\textbf{How do the edges of a honeycomb ribbon fix its gap and its zero-energy states?}

I describe a graphene ribbon by one orbital per carbon atom and hopping between nearest neighbours. I have been told two things about this model. An armchair ribbon of $N$ dimer lines is gapless only if $N=3m+2$, with $m$ a non-negative integer. A zigzag edge carries a band at zero energy, but over one third of the edge Brillouin zone. How do both statements follow from the lattice equations? And what does the model give for an armchair ribbon of seven dimer lines lying on Au(111)?

\medskip
\hrule
\medskip

\textbf{Answer}

Both statements follow from one pair of difference equations. An armchair ribbon turns them into a particle-in-a-box problem across the ribbon. A zigzag edge turns them into a geometric recursion away from the edge.

\textbf{1. Premises and lattice equations}

The orbitals are orthonormal, one per site. All sites have the same on-site energy $\varepsilon_0$. The Hamiltonian matrix element between nearest neighbours is $-t$ with $t>0$, and all others vanish. Electrons do not interact, and spin enters as a factor of two in the number of states. Energies $E$ are measured from $\varepsilon_0$.

Let $d$ be the bond length and $a=\sqrt3\,d$ the lattice constant. I orient the lattice so that an A atom at $(x,y)$ has B neighbours at $(x,y+d)$ and $(x\pm a/2,\,y-d/2)$. All three distances equal $d$, because $a^2/4+d^2/4=d^2$. The Schr\"odinger equation for the site amplitudes is then
\begin{equation}
\begin{aligned}
E\,\psi_A(x,y)&=-t\big[\psi_B(x,y+d)+\psi_B(x+\tfrac a2,y-\tfrac d2)+\psi_B(x-\tfrac a2,y-\tfrac d2)\big],\\
E\,\psi_B(x,y)&=-t\big[\psi_A(x,y-d)+\psi_A(x+\tfrac a2,y+\tfrac d2)+\psi_A(x-\tfrac a2,y+\tfrac d2)\big].
\end{aligned}
\label{lattice}
\end{equation}
At an edge some neighbours are missing and their terms drop out. This is the same as keeping \eqref{lattice} on all existing sites and setting the amplitude to zero on the missing ones.

\textbf{2. Armchair ribbon: the transverse modes}

Let the ribbon run along $y$ and keep the lines $x=ja/2$ with $j=1,\dots,N$. Each line holds A--B dimers that repeat with period $3d$, so a unit cell has $2N$ atoms. By Bloch's theorem I write, with $y$ the actual height of each atom,
\begin{equation}
\psi_A(ja/2,y)=e^{iky}\alpha_j,\qquad \psi_B(ja/2,y)=e^{iky}\beta_j,\qquad |k|\le\frac{\pi}{3d}.
\end{equation}
Insertion into \eqref{lattice} gives
\begin{equation}
\begin{aligned}
E\alpha_j&=-t\big[e^{ikd}\beta_j+e^{-ikd/2}(\beta_{j+1}+\beta_{j-1})\big],\\
E\beta_j&=-t\big[e^{-ikd}\alpha_j+e^{ikd/2}(\alpha_{j+1}+\alpha_{j-1})\big].
\end{aligned}
\label{arm}
\end{equation}
Every missing neighbour lies on line $0$ or line $N+1$, so the boundary conditions are
\begin{equation}
\alpha_0=\beta_0=\alpha_{N+1}=\beta_{N+1}=0 .
\end{equation}

The lines are coupled through the sum over $j\pm1$ alone. Since
\begin{equation}
\sin[(j+1)\theta]+\sin[(j-1)\theta]=2\cos\theta\,\sin(j\theta),
\label{sine}
\end{equation}
a sine profile reproduces itself under this sum. It vanishes at $j=0$, and it vanishes at $j=N+1$ if
\begin{equation}
\theta_p=\frac{p\pi}{N+1},\qquad p=1,\dots,N .
\label{theta}
\end{equation}
These $N$ profiles are eigenvectors of the real symmetric matrix that couples adjacent lines. Their eigenvalues $2\cos\theta_p$ are all different, because the cosine decreases strictly between $0$ and $\pi$. The profiles are therefore orthogonal and form a basis for the $N$ lines, so no state is missed.

With $\alpha_j=\alpha\sin(j\theta_p)$ and $\beta_j=\beta\sin(j\theta_p)$, the system \eqref{arm} becomes
\begin{equation}
E\alpha=-t f_p\,\beta,\qquad E\beta=-t f_p^*\,\alpha,\qquad f_p=e^{ikd}+2\cos\theta_p\,e^{-ikd/2}.
\end{equation}
Hence $E^2=t^2|f_p|^2$, and multiplying out gives
\begin{equation}
E_p(k)=\pm t\sqrt{1+4\cos^2\theta_p+4\cos\theta_p\cos(3kd/2)} .
\label{bands}
\end{equation}
At $k=0$ the radicand is a perfect square:
\begin{equation}
E_p(0)=\pm t\left|1+2\cos\frac{p\pi}{N+1}\right| .
\label{k0}
\end{equation}

\textbf{3. Armchair ribbon: where the gap sits and when it closes}

Equation \eqref{k0} gives the gap if the band edges next to $E=0$ lie at $k=0$. To show this, set $c_p=2\cos\theta_p$ and $C=\cos(3kd/2)$. The range of $k$ implies $0\le C\le1$, and
\begin{equation}
E_p^2/t^2=1+c_p^2+2c_pC .
\end{equation}

\begin{itemize}
\item If $c_p\ge0$, then $E_p^2/t^2\ge1$.
\item If $c_p<0$, the expression is smallest at $C=1$, that is at $k=0$, where it equals $(1+c_p)^2$.
\end{itemize}

For $N\ge2$ the mode $p=N$ has $-2<c_N<0$ and so $|1+c_N|<1$. The levels closest to zero therefore come from modes with $c_p<0$, at $k=0$. Modes with $c_p\ge0$ have $|1+c_p|\ge1$ and may be left in the minimum without changing it. At half filling the gap is
\begin{equation}
\Delta=2t\min_{1\le p\le N}\left|1+2\cos\frac{p\pi}{N+1}\right| ,\qquad N\ge2 .
\label{gap}
\end{equation}

The gap vanishes if and only if some $\cos\theta_p=-1/2$. Between $0$ and $\pi$ this means $\theta_p=2\pi/3$, or
\begin{equation}
p=\tfrac23(N+1).
\end{equation}
Since 2 and 3 have no common factor, $p$ is an integer exactly when 3 divides $N+1$, which is $N=3m+2$. The resulting $p$ lies between 1 and $N$, so the mode exists. All other widths $N\ge2$ have a gap.

The plot below shows $|E|/t$ at $k=0$ as a function of the transverse phase $\theta$, with the allowed values $\theta_p$ marked for $N=7$ and $N=8$. Both ribbons sample the same curve, which touches zero only at $\theta=2\pi/3$. For $N=8$ the mode $p=6$ falls exactly on this zero, whereas for $N=7$ the nearest mode, $p=5$, misses it and leaves a gap.

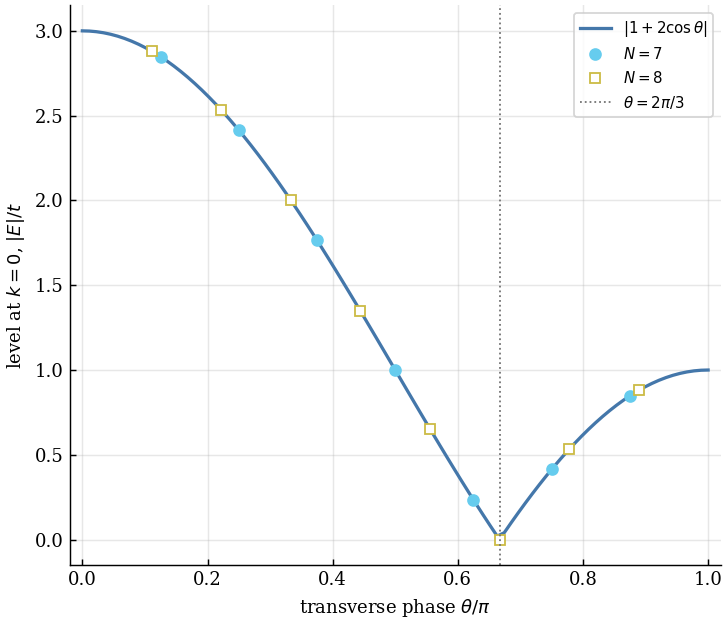

\textbf{4. Zigzag edge: the zero-energy band}

Now let the crystal fill a half plane whose edge runs along $x$. Number the zigzag rows $n=0,1,2,\dots$ away from the edge. Row $n$ has its B atoms at height $3nd/2$ and its A atoms at $3nd/2+d/2$. The B atoms of row 0 are the edge atoms. Each lacks the neighbour directly below it.

The period along the edge is $a$. With wave number $q$, $|qa|\le\pi$, and $x$ the actual position of each atom, put $\psi_A=e^{iqx}a_n$ and $\psi_B=e^{iqx}b_n$. The two neighbours at $x\pm a/2$ add up to a factor
\begin{equation}
c=2\cos(qa/2),
\end{equation}
and \eqref{lattice} becomes
\begin{equation}
E a_n=-t\,(c\,b_n+b_{n+1}),\qquad E b_n=-t\,(c\,a_n+a_{n-1}),\qquad a_{-1}=0 .
\label{zig}
\end{equation}

Set $E=0$. The second equation reads $c\,a_n=-a_{n-1}$.

\begin{itemize}
\item If $c\neq0$, then $a_0=0$ follows from $a_{-1}=0$, and each later $a_n$ vanishes in turn.
\item If $c=0$, the equation for row $n+1$ states directly that $a_n=0$.
\end{itemize}

In both cases the A sublattice is empty. The first equation then fixes the B amplitudes:
\begin{equation}
b_{n+1}=-c\,b_n\quad\Longrightarrow\quad b_n=(-c)^n\,b_0 .
\label{decay}
\end{equation}
The amplitude changes by a factor of magnitude $2\cos(qa/2)$ per row. The sum of $|b_n|^2$ is a geometric series, which converges if and only if $|c|<1$. On $|qa|\le\pi$ this condition is
\begin{equation}
\frac{2\pi}{3}<|qa|\le\pi .
\label{range}
\end{equation}
For each such $q$ there is one normalised zero-energy state per spin, with $|b_0|^2=1-c^2$. For all other $q$ there is none.

To count the states, close the edge periodically after $M$ cells, so that neighbouring $q$ values differ by $2\pi/(Ma)$. The two intervals in \eqref{range} have total length $2\pi/(3a)$. For $M\to\infty$ the number of states per edge cell and spin is
\begin{equation}
\frac1M\cdot\frac{2\pi/(3a)}{2\pi/(Ma)}=\frac13 .
\end{equation}

\textbf{5. What ``wide'' means for a zigzag ribbon}

A ribbon of $L$ rows has a second zigzag edge, made of the A atoms of row $L-1$. Let $\mathsf C$ be the $L\times L$ matrix defined by $(\mathsf C b)_n=c\,b_n+b_{n+1}$ with $b_L=0$. The ribbon levels are $\pm t s_i$, where $s_1\le s_2\le\dots$ are the singular values of $\mathsf C$. Take $q$ in the range \eqref{range}.

Use the profile \eqref{decay}, cut off after row $L-1$, as a trial vector. Its squared norm is $|b_0|^2(1-c^{2L})/(1-c^2)$. The matrix $\mathsf C$ maps it to zero on every row but the last, where the magnitude $|c|^L|b_0|$ remains. Since $s_1$ is the minimum of $\|\mathsf C b\|/\|b\|$,
\begin{equation}
s_1\le|c|^L\sqrt{\frac{1-c^2}{1-c^{2L}}} .
\label{split}
\end{equation}

For the other levels, consider vectors with $b_0=0$. The shift $b_n\to b_{n+1}$ preserves their norm, so the triangle inequality gives $\|\mathsf C b\|\ge(1-|c|)\|b\|$. These vectors form a subspace with one dimension fewer than the whole space. The Courant--Fischer theorem then yields
\begin{equation}
s_2\ge1-|c| .
\label{second}
\end{equation}
At fixed $q$ exactly two levels per spin, $\pm ts_1$, approach zero as $L\to\infty$. This is one for each edge.

\textbf{6. The zigzag end of an armchair ribbon}

The two results meet where an armchair ribbon is cut across. Take $N$ odd and end the ribbon with a zigzag row whose outermost B atoms sit on the even lines $j=2,4,\dots,N-1$. In the following rows the B atoms sit alternately on odd and even lines. With $E=0$ and an empty A sublattice, the equations on the B sites are satisfied, and those on the A sites read
\begin{equation}
b_{n+1}(j)=-\big[b_n(j+1)+b_n(j-1)\big],\qquad b_n(0)=b_n(N+1)=0 .
\label{end}
\end{equation}
By \eqref{sine} the solutions are sums of
\begin{equation}
b_n(j)=(-2\cos\theta_p)^n\sin(j\theta_p),\qquad p=1,\dots,\tfrac{N-1}{2} .
\end{equation}
These $p$ suffice: on the even lines $j=2l$ the profiles are $\sin[lp\pi/((N+1)/2)]$, which is the complete sine basis of Section 2 for $(N-1)/2$ points. A mode decays into the ribbon if $2\cos\theta_p<1$, so
\begin{equation}
\frac{N+1}{3}<p\le\frac{N-1}{2} .
\label{endcond}
\end{equation}
This is condition \eqref{range} with $qa=2\theta_p$. The confinement across the ribbon picks discrete points from the edge band.

\textbf{7. Seven dimer lines on Au(111)}

For the model ribbon I assume $t=$ 2.7~eV and $d=$ 0.14~nm. With $N=7$, equation \eqref{k0} gives these levels at $k=0$:

\begin{center}
\begin{tabular}{l|ccccccc}
$p$ & 1 & 2 & 3 & 4 & 5 & 6 & 7\\
\hline
$|E_p(0)|/t$ & 2.85 & 2.41 & 1.77 & 1.00 & 0.235 & 0.414 & 0.848
\end{tabular}
\end{center}

The smallest entry belongs to $p=5$, and \eqref{gap} gives $\Delta=$ 1.27~eV. The ribbon has a gap, as it must, since $7=3\cdot2+1$.

For the end described in Section 6, condition \eqref{endcond} reads $8/3<p\le3$ and admits $p=3$. The amplitude of this state changes by a factor of magnitude $2\cos(3\pi/8)=$ 0.765 per row. Rows are $3d/2$ apart, so the amplitude falls by a factor $e$ over
\begin{equation}
\ell=\frac{3d}{2\ln(1/r)},\qquad r=2\cos(3\pi/8),
\end{equation}
which is 0.785~nm. Its energy is $\varepsilon_0$, the middle of the gap.

The gold enters as an electron reservoir. Its work function for the (111) face is $W=$ 5.33~eV (compiled value, Patra 2017). I assume that the on-site energy lies $D=$ 4.8~eV below the vacuum level just outside the gold, that no electron hops between gold and carbon orbitals, and that charge transfer leaves $\varepsilon_0$ unchanged. The Fermi level of the gold then lies $W-D=$ 0.530~eV below midgap. Its distances from the band edges are
\begin{equation}
E_F-E_v=\frac{\Delta}{2}-(W-D),\qquad E_c-E_F=\frac{\Delta}{2}+(W-D),
\end{equation}
or 0.104~eV to the valence band edge $E_v$ and 1.16~eV to the conduction band edge $E_c$. At zero temperature this model ribbon on Au(111) has a full valence band, an empty conduction band and an empty end state.